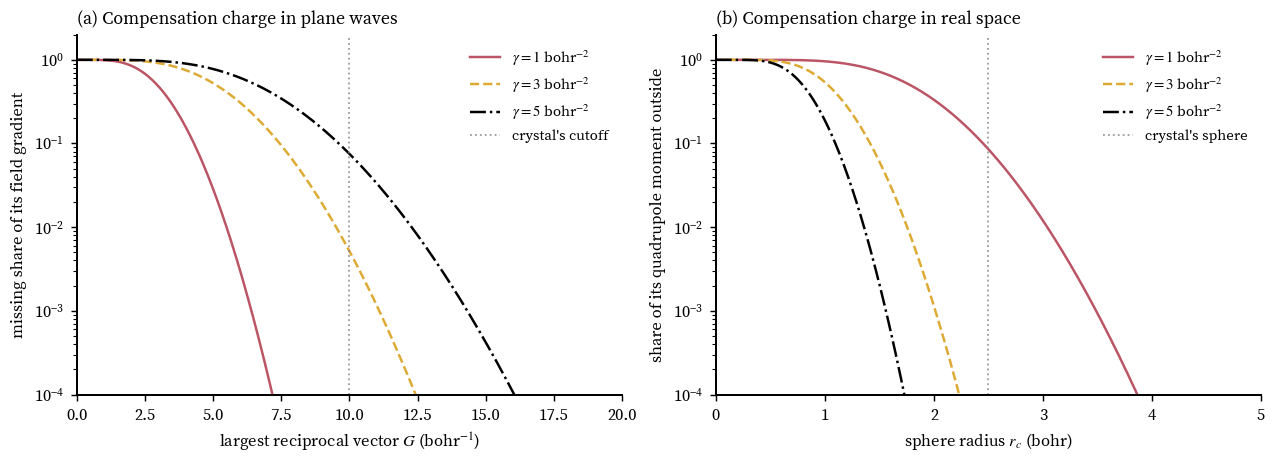

The electric field gradient at a nucleus couples to the nuclear quadrupole moment. It is what lets quadrupolar NMR or Mössbauer spectra test a proposed structure, provided that the calculated gradient is reliable. In the projector augmented-wave method, part of that reliability rests on a helper charge. Each atom carries a smooth compensation charge with the radial form $r^2e^{-\gamma r^2}$, which gives the smooth density the correct quadrupole moment. It must be broad enough for the plane waves and compact enough for the atomic sphere. The figure shows both demands for three exponents $\gamma$, with dotted lines marking the settings of a model crystal built from prescribed p-shell densities.

**$\gamma=1$ bohr⁻²: for widely spaced atoms.** The solid curve in (a) drops first, so this is the cheapest choice in plane waves. In (b), however, it needs a sphere of nearly 4 bohr to bring the outside share down to $10^{-4}$. With equal spheres that must not overlap, neighbours then have to be almost 8 bohr apart. At the model crystal's sphere, nearly a tenth of the quadrupole moment lies outside.

**$\gamma=5$ bohr⁻²: for short bonds.** The dash-dotted curve reaches the same level in (b) at about 1.7 bohr. The price is in (a), where it needs a cutoff of $G\approx16$ bohr⁻¹ against about 7 for $\gamma=1$. As the number of plane waves grows as $G^3$, that is roughly eleven times as many.

**$\gamma=3$ bohr⁻²: for this crystal.** In (b), the dashed curve has left the panel before the dotted line. In (a), it has not, and its height at the cutoff is the number to judge. A share becomes an error only when multiplied by what the charge contributes. Here that is about 0.012 a.u., in a total gradient of magnitude 1.00 a.u. Multiply your reading by 0.012: the loss is below $10^{-4}$ a.u.

For a fixed quadrupole moment, the charge's own gradient grows as $\gamma^{5/2}$. Going to $\gamma=5$ therefore raises the 0.012 to about 0.044 a.u., while the missing share at the cutoff rises to about 0.075. The loss becomes 0.003 a.u., so a needlessly compact charge is penalised twice.

For other materials, the bottom edges of the panels supply a design rule. Take the $G$ at which a curve leaves (a) and multiply it by the $r_c$ at which its partner leaves (b). All three products are close to 28, because the first length scales as $\sqrt\gamma$ and the second as $1/\sqrt\gamma$. To keep both shares at $10^{-4}$, choose

$$G\,r_c\approx28.$$

A sphere of 2.5 bohr then asks for $G\approx11$ bohr⁻¹, slightly beyond the cutoff used here. Tuning $\gamma$ cannot remove that shortfall; the small size of the compensation term is what makes it harmless.